Dear colleague,

You grow GaN on sapphire from islands of side 200 nm with a twist spread of 0.3 degrees. How does the density of edge threading dislocations respond if one of the following is changed while the rest stays fixed?

\begin{enumerate}
\item The island side becomes 400 nm.
\item The twist spread becomes 0.2 degrees.
\item All islands receive an additional common rotation of 0.5 degrees.
\item Neighbouring twists become correlated.
\item The Burgers vectors are restricted to the shortest vectors of a hexagonal basal lattice.
\end{enumerate}

\textbf{The starting law.} Let the $c$ axis be normal to the film. Square islands of side $L$ fill the plane, and each is rotated about $c$ by an independent Gaussian angle of mean zero and standard deviation $w$, in radians. After coalescence the islands keep their angles. I count the dislocations that the walls between islands require, with no reactions between them and no others added.

Take two neighbours with twist difference $\Delta$. Along a wall of length $\ell$ their lattices fail to match by $2\ell\sin(|\Delta|/2)$, a vector normal to the wall. To first order in $\Delta$ this is $\ell|\Delta|$. Let each dislocation, with its line along $c$, supply a Burgers vector of length $b$ normal to its wall. The number per wall length is then $|\Delta|/b$, taken as an average and not rounded to an integer.

The difference of two independent twists has variance $2w^2$, so
\begin{equation}
\langle|\Delta|\rangle=\int_{-\infty}^{\infty}|\Delta|\,
\frac{e^{-\Delta^2/(4w^2)}}{2w\sqrt{\pi}}\,d\Delta=\frac{2w}{\sqrt{\pi}} .
\end{equation}
A patch of $n\times n$ islands has $2n(n-1)$ internal walls of length $L$. For large $n$ the wall length per area tends to $2/L$. Multiplication gives
\begin{equation}
\rho=\frac{2}{L}\,\frac{\langle|\Delta|\rangle}{b}=\frac{4w}{\sqrt{\pi}\,b\,L} .
\end{equation}

With an assumed $b$ of 0.32 nm, the model's starting density is 185 per square micrometre, where one per square micrometre equals $10^8\,\mathrm{cm}^{-2}$. All densities below rest on this assumed $b$; the ratios do not depend on it.

\textbf{1. Larger islands.} \emph{Reasoning:} doubling $L$ doubles the number of dislocations in each wall, but leaves a quarter as many walls per area. The density must fall by half. \emph{Calculation:}
\begin{equation}
\frac{\rho_1}{\rho}=\frac{L}{L_1}=0.500 .
\end{equation}
The new density is 92.3 per square micrometre.

\textbf{2. Smaller twist spread.} \emph{Reasoning:} the walls stay where they are, but the typical mismatch across each shrinks in proportion to $w$. The density falls by the same fraction as the spread. \emph{Calculation:}
\begin{equation}
\frac{\rho_2}{\rho}=\frac{w_2}{w}=0.667 .
\end{equation}
This gives 123 per square micrometre.

\textbf{3. A common rotation.} \emph{Reasoning:} a wall responds to the difference between its two islands, and a rotation shared by both cancels. The density should not change. \emph{Calculation:} with common angle $\theta_0$,
\begin{equation}
(\theta_i+\theta_0)-(\theta_j+\theta_0)=\theta_i-\theta_j ,
\qquad \rho_3=\rho .
\end{equation}

\textbf{4. Correlated neighbours.} \emph{Reasoning:} if neighbours tend to turn the same way, their difference is smaller although each island's own spread is still $w$. The density falls. \emph{Calculation:} let neighbouring twists be jointly Gaussian with correlation coefficient $\kappa$. Then
\begin{equation}
\langle\Delta^2\rangle=w^2+w^2-2\kappa w^2=2w^2(1-\kappa),
\qquad
\frac{\rho_4}{\rho}=\sqrt{1-\kappa} .
\end{equation}
For an assumed $\kappa$ of 0.5 the ratio is 0.707, and the density is 131 per square micrometre.

How strongly must neighbours be correlated to lower the density as much as change 1 or change 2 does? The plot shows $\rho_4$ against $\kappa$ for islands of side 200 nm, a twist spread of 0.3 degrees and $b$ of 0.32 nm, with horizontal lines at the densities $\rho_1$ and $\rho_2$ found above for uncorrelated twists. The curve falls ever more steeply as $\kappa$ grows, and it meets the line for the smaller twist spread at $\kappa$ of 0.56 and the line for the larger islands only at 0.75.

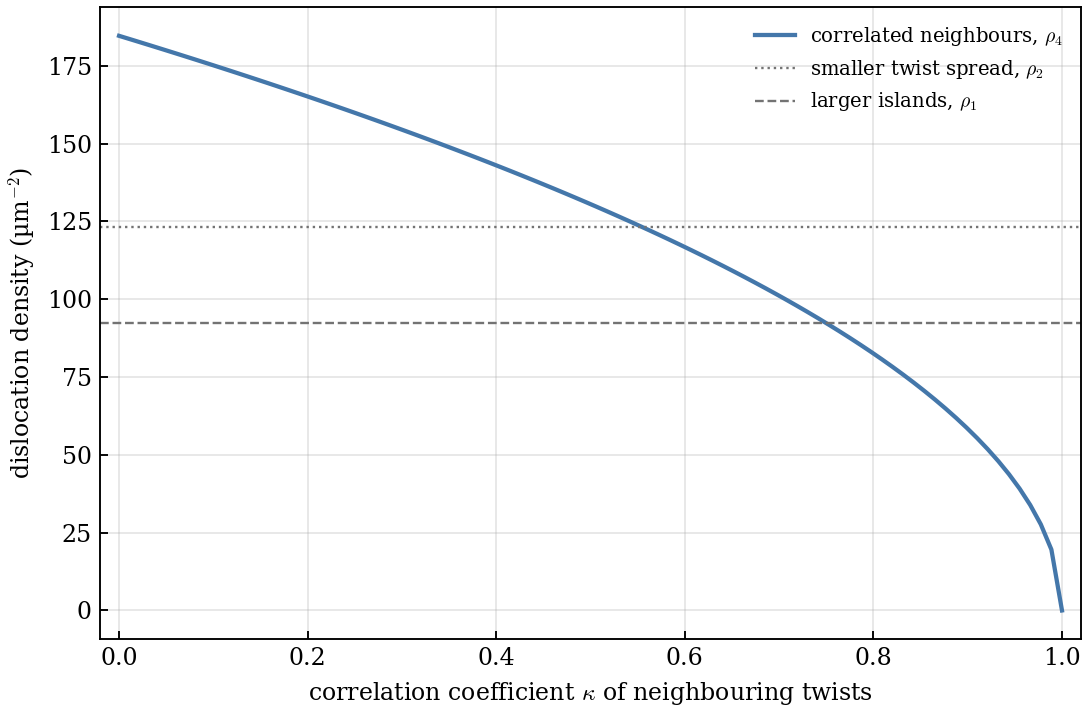

\textbf{5. Hexagonal Burgers vectors.} \emph{Reasoning:} the shortest basal vectors, of length $b$, point every $60^\circ$. The two wall normals of a square island are $90^\circ$ apart, so they cannot both lie along such vectors. Let the first normal do so. Walls of the second family then need vectors inclined to their normal, each of which supplies less than $b$ in the required direction. More dislocations are needed, and the density rises.

\emph{Calculation:} the second normal lies midway between two shortest vectors, at $30^\circ$ to each. Equal numbers of both cancel the component along the wall, and each dislocation supplies $b\cos30^\circ$ along the normal. The two families have equal total length, hence
\begin{equation}
\frac{\rho_5}{\rho}=\frac12\left(1+\frac{1}{\cos30^\circ}\right)
=\frac12+\frac{1}{\sqrt3}=1.08 .
\end{equation}
The density becomes 199 per square micrometre, a rise of 7.74 per cent.

Of these five changes, the larger island side gives the lowest density, and the hexagonal restriction is the one that raises it.

Your theory colleague